# How much heat can a porous oxide carry? Ask its permittivity

A porous oxide layer insulates the wiring of a model chip. You have electrical readings and want a ceiling on the layer's thermal conductivity. The plan is to extract from the permittivity what it says about the pore geometry, then use that geometry for heat. Cover the text below each **Predict** prompt until you have an answer.

## 1. The readings

These values were made for the exercise and rounded as data are. The errors are independent standard errors.

| Quantity | Reading | Error |
|---|---|---|
| porosity $\phi$ | 0.30 | 0.01 |
| relative permittivity of the porous layer, $\varepsilon_e$ | 5.9 | 0.1 |
| relative permittivity of the dense oxide, $\varepsilon_s$ | 10.0 | 0.1 |
| thermal conductivity of the dense oxide, $\kappa_s$, in W/(m K) | 20.0 | 0.5 |

The premises are:

- The pores are evacuated, with relative permittivity 1, and carry no heat, by radiation or otherwise.
- The solid is uniform and isotropic, with the properties of the dense oxide.
- The layer is thick compared with its pores, and the pore structure is statistically isotropic in three dimensions.
- The electrical response is static, linear and local, and heat obeys Fourier's law.

## 2. One geometry, two properties

Call the solid phase 1 and the pores phase 2, with volume fractions $f_1=1-\phi$ and $f_2=\phi$. Define

$$s=\frac{1}{1-\varepsilon_1/\varepsilon_2},\qquad F(s)=1-\frac{\varepsilon_e^{\rm abs}}{\varepsilon_2},$$

where $\varepsilon_1,\varepsilon_2,\varepsilon_e^{\rm abs}$ are the permittivities of solid, pores and composite in the same units. The Bergman–Milton theorem states that

$$F(s)=\int_{[0,1]}\frac{d\mu(x)}{s-x},$$

with a non-negative measure $\mu$ that depends on the geometry and not on the permittivities. It may contain point weights, called poles here.

For our layer $s$ is negative. With $t=-s=1/(\varepsilon_s-1)$ the representation becomes

$$\varepsilon_e-1=\int\frac{d\mu(x)}{t+x}.\tag{1}$$

**Predict:** heat conduction obeys the same equations, with $\kappa$ in place of $\varepsilon$. Which part of $\mu$ survives when the pore conductivity $\kappa_p$ goes to zero?

Put $t_\kappa=\kappa_p/(\kappa_s-\kappa_p)$. Then

$$\kappa_e=\kappa_p+(\kappa_s-\kappa_p)\int\frac{t_\kappa}{t_\kappa+x}\,d\mu(x).$$

As $t_\kappa\to0$, the fraction in the integral stays 1 at $x=0$ and tends to 0 at every $x>0$. Since it never exceeds 1, the limit may be taken inside the integral:

$$\frac{\kappa_e}{\kappa_s}=\mu(\{0\}).\tag{2}$$

The thermal question is now a geometric one: how large can the weight at $x=0$ be?

## 3. What constrains the measure?

For large $|s|$ the representation expands as $F=M_0/s+M_1/s^2+\dots$, with $M_0=\int d\mu$ and $M_1=\int x\,d\mu$. We find both moments from weak contrast.

Let $\theta$ be 1 in the solid and 0 in the pores, so that $\varepsilon/\varepsilon_2=1-\theta/s$. Hold the average field at a unit vector $\mathbf E_0$. A curl-free field with divergence-free displacement has, to first order in $1/s$, the Fourier components

$$\delta\mathbf E_{\mathbf k}=\hat{\mathbf k}\,(\hat{\mathbf k}\cdot\mathbf E_0)\,\frac{\theta_{\mathbf k}}{s},\qquad \mathbf k\neq0.$$

Averaging the displacement along $\mathbf E_0$ gives

$$F=\frac{f_1}{s}+\frac1{s^2}\sum_{\mathbf k\ne0}|\theta_{\mathbf k}|^2(\hat{\mathbf k}\cdot\mathbf E_0)^2+\dots$$

The sum of $|\theta_{\mathbf k}|^2$ is the variance of $\theta$, which is $f_1f_2$. Isotropy replaces the squared cosine by its angular average, 1/3. Therefore

$$M_0=1-\phi,\qquad M_1=\frac{\phi(1-\phi)}{3}.\tag{3}$$

One more condition comes from letting $\varepsilon_1\to0^+$ at fixed $\varepsilon_2>0$, so that $s\to1^+$. The effective permittivity cannot turn negative, hence

$$F(1)=\int\frac{d\mu(x)}{1-x}\le1.\tag{4}$$

## 4. Invert the data with two poles

Try a measure with weight $W$ at $x=0$ and weight $B$ at an unknown position $x_1$.

**Predict:** are there enough equations to find $W$, $B$ and $x_1$?

Yes: two moments and one permittivity. The moments give $W+B=M_0$ and $Bx_1=M_1$. For the third equation, form the combination from which the pole at zero drops out:

$$D\equiv M_0-t(\varepsilon_e-1)=\int\frac{x}{t+x}\,d\mu=\frac{M_1}{t+x_1}.$$

The solution is

$$x_1=\frac{M_1}{D}-t,\qquad B=\frac{M_1}{x_1},\qquad W=M_0-\frac{M_1}{x_1}.\tag{5}$$

Insert the readings:

- $t=$ 0.111, $M_0=$ 0.700 and $M_1=$ 0.0700
- $D=$ 0.156
- $x_1=$ 0.339, $B=$ 0.207 and $W=$ 0.493

Condition (4) must hold too. Here $W+B/(1-x_1)=$ 0.806, which is below 1, so this measure satisfies every constraint we have.

## 5. Why this is a ceiling

Nothing says that the real layer has two poles.

**Predict:** could another measure with the same $M_0$, $M_1$ and $\varepsilon_e$ put more weight at zero?

Test it with the function

$$q(x)=\frac{t\,(x-x_1)^2}{x_1^2\,(t+x)}.$$

On $[0,1]$ it is non-negative, and $q(0)=1$. Hence $\mu(\{0\})\le\int q\,d\mu$ for every admissible $\mu$. Polynomial division gives

$$q(x)=\frac{t}{x_1^2}\left[x-(2x_1+t)+\frac{(x_1+t)^2}{t+x}\right].$$

The integral of $q$ therefore depends on $\mu$ through $M_1$, $M_0$ and $\varepsilon_e-1$ alone. All measures that fit the data share its value, so we may evaluate it with the two-pole measure. There $q(x_1)=0$, and what remains is $W$. Thus

$$\kappa_e\le W\kappa_s.\tag{6}$$

The central readings give a ceiling of 9.87 W/(m K).

## 6. Is there a floor as well?

**Predict:** do the same constraints force some weight to sit at zero?

Move the first pole from 0 to an assumed trial position $a=$ 0.01, and solve again for the second position $y$ and its weight $B'$. Using $x-a$ in place of $x$ in the argument of section 4,

$$y=\frac{M_1-aM_0}{M_0-(t+a)(\varepsilon_e-1)}-t,\qquad B'=\frac{M_1-aM_0}{y-a}.$$

This gives $y=$ 0.480, with weights 0.566 at $a$ and 0.134 at $y$. The measure has the required moments and permittivity, and its $F(1)$ is 0.829, again below 1. Yet it has no weight at zero. The constraints used here therefore imply no positive lower bound on $\kappa_e$.

## 7. What did the permittivity add?

Suppose $\varepsilon_e$ had not been measured. Constraints (3) and (4) remain. Take

$$q_0(x)=\frac{(x-x_0)^2}{x_0^2(1-x)},\qquad x_0=\frac{2+\phi}{3}.$$

It too is non-negative with $q_0(0)=1$, and

$$q_0(x)=\frac{1}{x_0^2}\left[-x+(2x_0-1)+\frac{(1-x_0)^2}{1-x}\right].$$

The last coefficient is positive, so (4) limits its contribution from above. Integration gives the Hashin–Shtrikman upper bound for insulating pores:

$$\frac{\kappa_e}{\kappa_s}\le\frac{2(1-\phi)}{2+\phi}.\tag{7}$$

This amounts to 12.2 W/(m K). The permittivity has lowered the ceiling by 2.31 W/(m K).

**Predict:** which reading of $\varepsilon_e$ would have brought no gain over (7)?

The one for which (5) returns $x_1=x_0$. Solving $D=M_1/(t+x_0)$ for the permittivity gives $\varepsilon_e=$ 6.58.

The ceiling $W\kappa_s$ rises with $\varepsilon_e$ until it meets the bound (7) at the right-hand edge. Both are drawn for fixed $\phi=$ 0.30, $\varepsilon_s=$ 10.0 and $\kappa_s=$ 20.0 W/(m K). At the reading $\varepsilon_e=$ 5.9, the vertical gap between them is what the permittivity has gained.

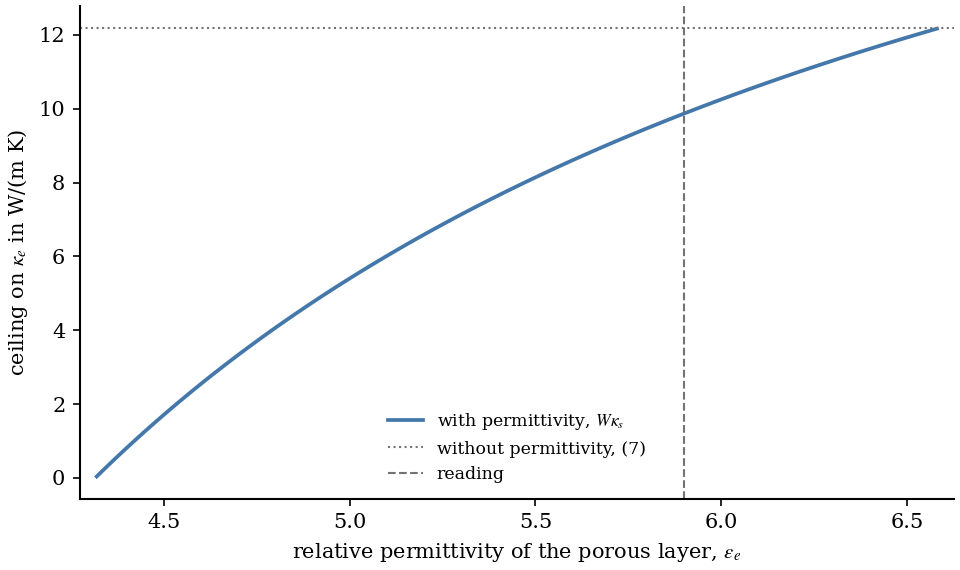

## 8. Carry the errors through

Start with the differential of $W$:

$$dW=-d\phi-\frac{dM_1}{x_1}+\frac{M_1}{x_1^2}\,dx_1,\qquad dx_1=\frac{dM_1}{D}-\frac{M_1}{D^2}\,dD-dt.$$

The ingredients are

$$dM_1=\frac{1-2\phi}{3}\,d\phi,\quad dt=-t^2d\varepsilon_s,\quad dD=-d\phi-t\,d\varepsilon_e-(\varepsilon_e-1)\,dt.$$

**Predict:** at fixed permittivity readings, does a higher porosity lower or raise the ceiling?

Use $M_1/D=x_1+t$ and abbreviate $u=1+t/x_1$. The derivatives simplify to

$$\frac{\partial W}{\partial\phi}=u^2-1+\frac{(1-2\phi)\,t}{3x_1^2},\qquad \frac{\partial W}{\partial\varepsilon_e}=t\,u^2,$$

$$\frac{\partial W}{\partial\varepsilon_s}=-t^2\left[(\varepsilon_e-1)u^2-\frac{M_1}{x_1^2}\right].$$

The first is positive for $\phi<1/2$, since $u>1$: the ceiling rises. There is less solid, but the same $\varepsilon_e$ now requires a larger $x_1$, and by (5) that shifts weight towards zero.

| Source | Derivative of $W$ | Size of its contribution to the error of $W$ |
|---|---|---|
| $\phi$ | 0.892 | 0.0089 |
| $\varepsilon_e$ | 0.196 | 0.020 |
| $\varepsilon_s$ | −0.0991 | 0.0099 |

The largest contribution comes from the porous layer's own permittivity. Is a linear estimate adequate for it? Repeat the full inversion with $\varepsilon_e$ raised by its error: $W$ moves by 0.0191, against 0.0196 from the derivative. The two agree within 5 percent.

Independent errors add in squares:

$$\delta W=\sqrt{\left(\frac{\partial W}{\partial\phi}\delta\phi\right)^2+\left(\frac{\partial W}{\partial\varepsilon_e}\delta\varepsilon_e\right)^2+\left(\frac{\partial W}{\partial\varepsilon_s}\delta\varepsilon_s\right)^2}.$$

This gives $W=$ 0.493 ± 0.024. For the product $K=W\kappa_s$, the relative errors combine in the same way:

$$\frac{\delta K}{K}=\sqrt{\left(\frac{\delta W}{W}\right)^2+\left(\frac{\delta\kappa_s}{\kappa_s}\right)^2}.$$

## 9. The answer

The inferred two-pole parameters are $x_1=$ 0.339, $B=$ 0.207 and $W=$ 0.493. They fix the ceiling

$$\kappa_e\le K,$$

with $K=$ 9.9 ± 0.5 W/(m K). The ± sign describes the uncertainty of the ceiling's position; the layer's conductivity may lie anywhere below the ceiling as far as these constraints tell.